\paragraph{``The film resolves into nitride, carbide and free carbon.''}
The premises behind this line are that the film contains Si, C and N alone, that all nitrogen sits in $\mathrm{Si_3N_4}$, that all remaining silicon sits in $\mathrm{SiC}$, and that the carbon left over is free. The formula units serve to count atoms; no crystallites are assumed. Let $n_a$, $n_b$ and $n_f$ be the numbers of $\mathrm{Si_3N_4}$ units, $\mathrm{SiC}$ units and free carbon atoms per film area, and let $n_{\mathrm{Si}}$, $n_{\mathrm C}$, $n_{\mathrm N}$ be the areal densities of the elements. Counting each element gives
\begin{equation}
n_{\mathrm{Si}}=3n_a+n_b,\qquad n_{\mathrm C}=n_b+n_f,\qquad n_{\mathrm N}=4n_a .
\label{eq:count}
\end{equation}
The determinant of this system is 4, so the solution is unique:
\begin{equation}
n_a=\tfrac14 n_{\mathrm N},\qquad
n_b=n_{\mathrm{Si}}-\tfrac34 n_{\mathrm N},\qquad
n_f=n_{\mathrm C}-n_{\mathrm{Si}}+\tfrac34 n_{\mathrm N}.
\label{eq:inverse}
\end{equation}
With $x=n_{\mathrm C}/n_{\mathrm{Si}}$ and $y=n_{\mathrm N}/n_{\mathrm{Si}}$, the amounts per silicon atom in $\mathrm{SiC}_x\mathrm{N}_y$ are
\begin{equation}
a=\frac y4,\qquad b=1-\frac{3y}{4},\qquad f=x-1+\frac{3y}{4}.
\label{eq:phases}
\end{equation}

\paragraph{``Valid for $y\le 4/3$ and $x\ge 1-3y/4$.''}
These are the conditions $b\ge0$ and $f\ge0$. On the border $f=0$ one has
\begin{equation}
4x+3y=4 .
\end{equation}
This is also a bond count. Give each silicon atom four bonds, each carbide carbon four bonds to silicon, and each nitrogen three bonds to silicon. The silicon bonds are then used up by $4b+3y=4$, and $b=x$ when no carbon is free.

Below the line, $f$ is negative and the set of phases must change. Replacing free carbon by free silicon, with $s$ atoms per silicon atom of the film, gives $1=3a+b+s$, $x=b$ and $y=4a$. Hence $s=1-x-3y/4=-f$: the same expression, with its sign reversed, counts the excess silicon.

\paragraph{``More nitrogen means more free carbon.''}
By \eqref{eq:phases}, a change $\Delta y$ at fixed $x$ gives
\begin{equation}
\Delta a=\frac{\Delta y}{4},\qquad \Delta b=-\frac{3\Delta y}{4},\qquad \Delta f=\frac{3\Delta y}{4}.
\end{equation}
Each added nitrogen atom takes three quarters of a silicon atom from the carbide and releases as many carbon atoms. A nitrogen-rich film can therefore hold free carbon even when its total carbon content is low.

\paragraph{``The phases follow from the measured composition.''}
Here is the inversion for a nitrogen-rich barrier film. The following areal densities and standard deviations are made for the exercise and rounded as data are:
\begin{center}
\begin{tabular}{lcc}
element & density ($\mathrm{nm}^{-2}$) & standard deviation ($\mathrm{nm}^{-2}$)\\
Si & 2010 & 20\\
C & 590 & 30\\
N & 2230 & 40
\end{tabular}
\end{center}
Find $a$, $b$, $f$ and their errors. The ratios are $x=0.294$ and $y=1.109$, and \eqref{eq:phases} gives
\begin{equation}
a=0.277,\qquad b=0.168,\qquad f=0.126.
\end{equation}
All three are positive, so the chosen set of phases is admissible. Three data determine three unknowns and leave no residual. The inversion therefore does not test the assignment of nitrogen to silicon; that remains a premise.

The plot below shows the amounts per silicon atom against $y$, with $x$ held at the measured 0.294 and with free silicon in place of free carbon below the border $f=0$. Up to the border, at $y=0.942$, added nitrogen uses up free silicon and leaves the carbide unchanged; beyond it, the carbide falls and free carbon rises by the same amount. The measured film lies on the free-carbon side.

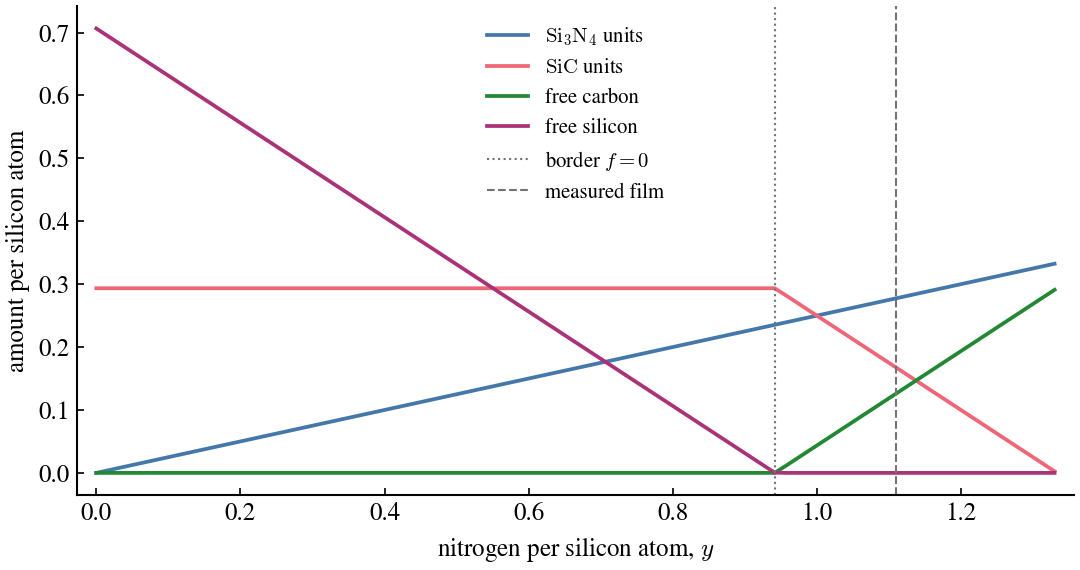

\paragraph{``Phase fraction.''}
The numbers $a$, $b$, $f$ are amounts per silicon atom and do not add up to one. For fractions of all atoms, weight them by the atoms in each unit:
\begin{equation}
w_{\mathrm{Si_3N_4}}=\frac{7a}{1+x+y},\qquad
w_{\mathrm{SiC}}=\frac{2b}{1+x+y},\qquad
w_{\mathrm C}=\frac{f}{1+x+y}.
\end{equation}
Since $7a+2b+f=1+x+y$, these sum to one. For the data they are 80.8, 14.0 and 5.2 percent.

\paragraph{``Errors propagate in the usual way.''}
The errors of $x$ and $y$ are correlated, because both ratios contain $n_{\mathrm{Si}}$. It is safer to return to the densities. Take their errors as independent, with standard deviations $s_{\mathrm{Si}}$, $s_{\mathrm C}$, $s_{\mathrm N}$, and expand to first order. From
\begin{equation}
f=\frac{n_{\mathrm C}+\frac34 n_{\mathrm N}}{n_{\mathrm{Si}}}-1
\end{equation}
the derivatives with respect to $n_{\mathrm C}$, $n_{\mathrm N}$ and $n_{\mathrm{Si}}$ are $1/n_{\mathrm{Si}}$, $3/(4n_{\mathrm{Si}})$ and $-(1+f)/n_{\mathrm{Si}}$. Therefore
\begin{equation}
\sigma_f^2=\frac{s_{\mathrm C}^2+\frac{9}{16}s_{\mathrm N}^2+(1+f)^2s_{\mathrm{Si}}^2}{n_{\mathrm{Si}}^2}.
\label{eq:sf}
\end{equation}
The same expansion for $b$, together with $b=1-3a$, gives
\begin{equation}
\sigma_b^2=\frac{9}{16}\,\frac{s_{\mathrm N}^2+y^2s_{\mathrm{Si}}^2}{n_{\mathrm{Si}}^2},\qquad
\sigma_a=\frac{\sigma_b}{3}.
\end{equation}
The inferred values with their standard deviations are
\begin{equation}
a=0.277\pm0.006,\qquad
b=0.168\pm0.017,\qquad
f=0.126\pm0.024.
\end{equation}
The relative errors are 2.1, 10.2 and 19.0 percent. They grow from nitride to carbide to free carbon: $b$ and $f$ are differences of larger numbers, whereas $a$ is a plain ratio.

Treating $x$ and $y$ as independent would replace $(1+f)^2=(x+3y/4)^2$ in \eqref{eq:sf} by $x^2+9y^2/16$. The missing cross term $3xy/2$ is positive, so $\sigma_f$ would come out too small, here 0.0229 instead of 0.0239.

The first-order step can be checked for silicon, the one density in which $f$ is not linear. A shift $\delta$ of $n_{\mathrm{Si}}$ changes $f$ by
\begin{equation}
\Delta f=-\frac{(1+f)\,\delta}{n_{\mathrm{Si}}+\delta}.
\end{equation}
For $\delta=s_{\mathrm{Si}}$ the linear estimate exceeds this in magnitude by the fraction $s_{\mathrm{Si}}/n_{\mathrm{Si}}$, or 1.0 percent.

\paragraph{``Carbide and free carbon, each with its error bar.''}
Two error bars do not describe the pair, since the same data enter both amounts with opposite signs:
\begin{equation}
\operatorname{cov}(b,f)=-\frac{\frac{9}{16}s_{\mathrm N}^2+\frac{3y}{4}(1+f)s_{\mathrm{Si}}^2}{n_{\mathrm{Si}}^2}.
\end{equation}
The correlation coefficient is $-0.77$. An error that raises the inferred free carbon thus tends to lower the inferred carbide.

The share of the carbon that is free, $\varphi=n_f/n_{\mathrm C}=f/x$, needs its own propagation. Differentiating $\varphi=1-(n_{\mathrm{Si}}-\frac34n_{\mathrm N})/n_{\mathrm C}$ gives
\begin{equation}
\sigma_\varphi^2=\frac{s_{\mathrm{Si}}^2+\frac{9}{16}s_{\mathrm N}^2+(1-\varphi)^2s_{\mathrm C}^2}{n_{\mathrm C}^2}.
\end{equation}
The data yield $\varphi=0.43\pm0.07$. The denominator is now the carbon density: for given $\varphi$ and given absolute errors, halving the carbon content doubles $\sigma_\varphi$.

\paragraph{``Calibration errors cancel.''}
A factor common to all three densities cancels in $x$ and $y$, and hence in $a$, $b$, $f$ and $\varphi$. A factor on one element does not. Suppose the nitrogen reading is $1+\varepsilon$ times the true density, while silicon and carbon are read correctly. The corrected free carbon is
\begin{equation}
f(\varepsilon)=x-1+\frac{3y}{4(1+\varepsilon)},
\end{equation}
where $x$ and $y$ are the ratios as read. For $x<1$ it vanishes at
\begin{equation}
\varepsilon_0=\frac{3y}{4(1-x)}-1=\frac{f}{1-x}.
\end{equation}
Here $\varepsilon_0$ is 17.8 percent. A nitrogen reading too high by this amount would make a film on the saturated line appear to contain all the free carbon inferred above.